# Half-voltage selectivity of a uniform tunnel oxide

## Problem

**Lecturer:** A memory cell has an uncharged SiO₂ tunnel oxide of thickness $d$ = 8 nm. A selected cell has the voltage drop $V$ = 8 V across this oxide, and a half-selected cell has $V/2$. We treat a model oxide with an assumed barrier $\phi$ = 3 eV, measured from the Fermi level of the injector to the oxide conduction band at the interface. Its assumed tunnelling mass is $m_{ox}$ = 0.4 $m_e$.

1. Decide whether both drops lie in the Fowler-Nordheim regime.
2. Derive the current density $J$ and the ratio $S=J(V)/J(V/2)$.
3. Evaluate both current densities and $S$.
4. A cell receives 10⁵ half-select pulses, each as long as one full-select pulse. Compare the injected charges, with the oxide drop held constant during each pulse.
5. Find the largest selected drop for which $S$ is at least 10⁹.

**Student:** Which electrode injects, and what are the signs?

**Lecturer:** The injector is a model free-electron metal with electron mass $m_e$, at zero temperature. The coordinate $x$ starts at its interface with the oxide and points into the oxide. The symbols $q$, $V$, $F$ and $J$ denote magnitudes, and the field drives electrons toward positive $x$. The barrier has no image-force lowering, and the states that receive the electrons are empty.

## Solution

### The regime

**Student:** The selected drop exceeds the barrier when I compare $qV$ with $\phi$. Isn't that enough?

**Lecturer:** It settles the selected cell. The ratio also contains the half-selected cell, so we need the condition for a general drop $U$. Without charge in the oxide, Gauss's law gives a uniform field $F=U/d$. An electron at the Fermi level then sees the barrier height

$$
\phi-qFx .
$$

This height vanishes at

$$
x_t=\frac{\phi}{qF}=\frac{\phi}{qU}\,d .
$$

In the Fowler-Nordheim regime the electron leaves the barrier inside the oxide, so $x_t<d$, which means $qU>\phi$. For $U=V/2$ the condition becomes

$$
\frac{qV}{2}>\phi .
$$

**Student:** So I need to check the smaller drop.

**Lecturer:** Yes, because $qV/2>\phi$ implies $qV>\phi$. The numbers are:

| Cell | Drop (V) | Field (V/nm) | Exit point $x_t$ (nm) |
|---|---:|---:|---:|
| selected | 8 | 1 | 3 |
| half-selected | 4 | 0.500 | 6 |

Both exit points lie inside the 8 nm oxide. Both drops therefore satisfy the condition.

### Transmission through the triangle

**Student:** Why not write down the Fowler-Nordheim law and divide?

**Lecturer:** The derivation shows which factors cancel. Consider an electron whose energy of motion along $x$ lies $\varepsilon$ below the Fermi level. Its barrier height at the interface is $\phi+\varepsilon$. We take the transmission to depend on this normal energy alone and use the WKB exponential with prefactor one:

$$
T(\varepsilon)=\exp\left[-\frac{2}{\hbar}\int_0^{(\phi+\varepsilon)/(qF)}
\sqrt{2m_{ox}(\phi+\varepsilon-qFx)}\,dx\right].
$$

The substitution $y=\phi+\varepsilon-qFx$ turns the integral of the square root into a power $3/2$:

$$
T(\varepsilon)=\exp\left[-\frac{4\sqrt{2m_{ox}}}{3\hbar qF}
(\phi+\varepsilon)^{3/2}\right].
$$

At the Fermi level, $\varepsilon=0$, the exponent is $-B/F$ with

$$
B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3\hbar q}.
$$

**Student:** Does $B$ have the unit of a field?

**Lecturer:** It must, since $B/F$ is a pure number. Here $\sqrt{m_{ox}\phi}/\hbar$ is an inverse length and $\phi/q$ is a voltage. Their product is a voltage per length. For the model oxide, $B$ = 22.449 V/nm.

### The supply of electrons

**Student:** The current also needs the number of electrons that arrive. Where does the square of the field come from?

**Lecturer:** It comes from the range of energies that contributes. Two spin states occupy each cell of wave-vector space, and the velocity obeys $v_x\,dk_x=dE_x/\hbar$. At a given $\varepsilon$, the occupied transverse wave vectors fill a disc of area

$$
\frac{2\pi m_e\varepsilon}{\hbar^2}.
$$

With two spins and the density $1/(2\pi)^3$, this gives

$$
J=\frac{q m_e}{2\pi^2\hbar^3}\int_0^\infty
\varepsilon\,T(\varepsilon)\,d\varepsilon .
$$

The infinite upper limit is the model's deep-band limit. We also assign the triangular-barrier transmission to every $\varepsilon$ in the integral.

**Student:** The power $3/2$ in the exponent is still in the way.

**Lecturer:** We expand it to first order about the Fermi level:

$$
(\phi+\varepsilon)^{3/2}\simeq
\phi^{3/2}+\frac{3}{2}\phi^{1/2}\varepsilon .
$$

The transmission becomes

$$
T(\varepsilon)\simeq e^{-B/F}e^{-\varepsilon/w},\qquad
w=\frac{\hbar qF}{2\sqrt{2m_{ox}\phi}} .
$$

The energy $w$ is 89.1 meV in the selected cell and 44.5 meV in the half-selected one. Since

$$
\int_0^\infty \varepsilon e^{-\varepsilon/w}\,d\varepsilon=w^2,
$$

and $w$ is proportional to $F$, the current density is

$$
J=A F^2e^{-B/F},\qquad
A=\frac{q^3m_e}{16\pi^2\hbar m_{ox}\phi}.
$$

The unit of $A$ is A/V², so $AF^2$ is a current per area. Here $A$ = 1.28 × 10⁻⁶ A/V².

### The ratio

**Student:** If I halve the voltage, do I also halve the number in the exponential?

**Lecturer:** No, the field stands in the denominator. Set $F=V/d$ for the selected cell and $F=V/(2d)$ for the half-selected one. The two exponents are

$$
-\frac{Bd}{V}\qquad\text{and}\qquad-\frac{2Bd}{V}.
$$

Division subtracts the second from the first, which leaves $+Bd/V$. The squared fields contribute a factor 4, and $A$ cancels:

$$
\boxed{S=\frac{J(V)}{J(V/2)}=4\exp\left(\frac{Bd}{V}\right),
\qquad \frac{qV}{2}>\phi .}
$$

**Student:** Then the electron mass in the injector doesn't matter for $S$?

**Lecturer:** In this model it enters through $A$ and cancels. The oxide mass and the barrier remain in $B$.

### Currents and selectivity

**Lecturer:** The dimensionless exponent of the selected cell is

$Bd/V$ = (22.449 V/nm)(8 nm)/(8 V) = 22.449.

The prefactor $AF^2$ is 1.28 × 10⁸ A/cm² at the full drop and 3.21 × 10⁷ A/cm² at half the drop. Multiplication by the respective exponentials gives

- $J(V)$ = 0.0229 A/cm²;
- $J(V/2)$ = 1.02 × 10⁻¹² A/cm²;
- $S$ = 2.25 × 10¹⁰.

**Student:** How much of that ratio comes from the factor 4?

**Lecturer:** Take the logarithm: $\ln S=\ln 4+Bd/V$. The first term is 1.39 and the second is 22.4. The exponential thus supplies the larger part of $\ln S$.

### Two objections to the integral

**Student:** You cut the expansion after the linear term. Could the discarded part spoil the ratio?

**Lecturer:** We can restore it within the same model. Write $b=B/F$ and $s=\varepsilon/w$. From the definitions, $w/\phi=2/(3b)$. The integral with the full power $3/2$ multiplies our $J$ by

$$
K(b)=\int_0^\infty s\,
\exp\left\{-b\left[\left(1+\frac{2s}{3b}\right)^{3/2}-1\right]\right\}ds .
$$

The selected cell has $b=Bd/V$ and the half-selected cell has $2b$. Numerical integration gives $K(b)$ = 0.9591 and $K(2b)$ = 0.9787. The ratio with the full exponent is therefore $S\,K(b)/K(2b)$ = 2.20 × 10¹⁰. It lies 2.0 percent below the boxed result.

**Student:** I have another objection. Electrons below the Fermi level face a taller barrier. Do they still leave it inside the oxide at half the voltage?

**Lecturer:** Their exit point is $(\phi+\varepsilon)/(qF)$. It stays inside the oxide as long as

$$
\varepsilon<\varepsilon_c=\frac{qV}{2}-\phi .
$$

Here $\varepsilon_c$ = 1 eV. In the linearised integral, the share from greater depths is

$$
\frac{1}{w^2}\int_{\varepsilon_c}^\infty
\varepsilon e^{-\varepsilon/w}\,d\varepsilon
=\left(1+\frac{\varepsilon_c}{w}\right)e^{-\varepsilon_c/w}.
$$

With $w$ for the half-selected cell, this share is 4.2 × 10⁻⁹. It is the part of the calculated half-select current for which the assigned triangle would extend beyond the oxide.

### Repeated half-select pulses

**Student:** A large ratio protects a cell from one pulse. What about 10⁵ of them?

**Lecturer:** At a constant oxide drop, a pulse of duration $t$ injects the charge per area $Q=Jt$. For $N$ half-select pulses and one full-select pulse of equal duration,

$$
\frac{Q_{half}}{Q_{full}}=\frac{N\,J(V/2)\,t}{J(V)\,t}=\frac{N}{S}.
$$

The duration cancels, and the result is 4.45 × 10⁻⁶. Equal charges would require $N=S$, which is 2.25 × 10¹⁰ half-select pulses.

### The choice of voltage

**Student:** A higher voltage injects more current. Shouldn't it also separate the two cells better?

**Lecturer:** The derivative answers that:

$$
\frac{d\ln S}{dV}=-\frac{Bd}{V^2}<0 .
$$

The selected current rises with $V$, but the half-selected current rises by a larger factor. A required minimum $S_{min}>4$ therefore sets a largest drop. Solving the boxed result for $V$ gives

$$
V_{max}=\frac{Bd}{\ln(S_{min}/4)} .
$$

For $S_{min}$ = 10⁹, the product $Bd$ is 179.6 V and the logarithm is 19.34. Hence $V_{max}$ = 9.29 V. Half of this drop is 4.64 V, so the half-selected cell remains in the Fowler-Nordheim regime.

Compared with the selected current density $J(V)$, the half-selected $J(V/2)$ is far smaller but climbs more steeply as the selected drop $V$ rises. The two are plotted on a logarithmic scale for $d$ = 8 nm, $\phi$ = 3 eV and $m_{ox}$ = 0.4 $m_e$, so the vertical gap between them represents $S$. The gap narrows with increasing $V$ and corresponds to the required ratio $S_{min}$ at the marked $V_{max}$.

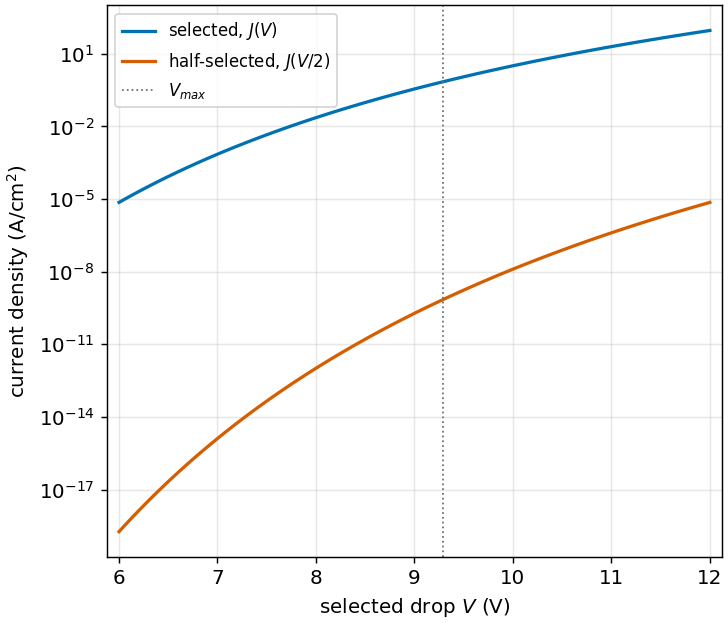

**Student:** What do I gain by going up to that limit?

**Lecturer:** The selected current density becomes 0.692 A/cm², which is 30.3 times its value at 8 V. The selectivity falls by a factor of 22.5.

**Student:** Then I could lower the voltage and make the ratio as large as I like.

**Lecturer:** The regime condition prevents that conclusion. The formula requires $V>2\phi/q$, which is 6 V here. As $V$ approaches this bound from above,

$$
S\to4\exp\left(\frac{2}{3}\kappa d\right),\qquad
\kappa=\frac{\sqrt{2m_{ox}\phi}}{\hbar}.
$$

With $\kappa$ = 5.61 nm⁻¹, the limiting ratio is 3.99 × 10¹³. Below the bound, the half-selected barrier at the Fermi level is a trapezoid, and the premise of the derivation no longer holds.

### What the result depends on

**Student:** You assumed the barrier. How much does the answer lean on it?

**Lecturer:** Since $B$ is proportional to $\phi^{3/2}$, a change from $\phi$ to $\phi+\delta$ multiplies $S$ by

$$
\exp\left\{\frac{Bd}{V}\left[\left(1+\frac{\delta}{\phi}\right)^{3/2}-1\right]\right\}.
$$

For a trial change $\delta$ = 0.1 eV, the factor is 3.10. The half-select condition still holds at the raised barrier. The calculated selectivity therefore belongs to the model with the stated $\phi$ and $m_{ox}$.

**Student:** And if the oxide holds fixed charge?

**Lecturer:** By superposition, that charge adds a field $F_0$ at the injector that does not depend on the applied drop. The two injector fields become $V/d+F_0$ and $V/(2d)+F_0$. Their ratio is 2 if and only if $F_0=0$. The uncharged oxide gives a uniform field, and with it the substitution $F=V/d$ that leads to the boxed formula.

### Answers

1. Both drops lie in the Fowler-Nordheim regime, because $qV/2$ = 4 eV exceeds $\phi$ = 3 eV.
2. The ratio is $S=4\exp(Bd/V)$.
3. The current densities are 0.0229 A/cm² and 1.02 × 10⁻¹² A/cm², with $S$ = 2.25 × 10¹⁰.
4. The half-select pulses together inject 4.45 × 10⁻⁶ of the charge of one full-select pulse.
5. The largest selected drop is 9.29 V.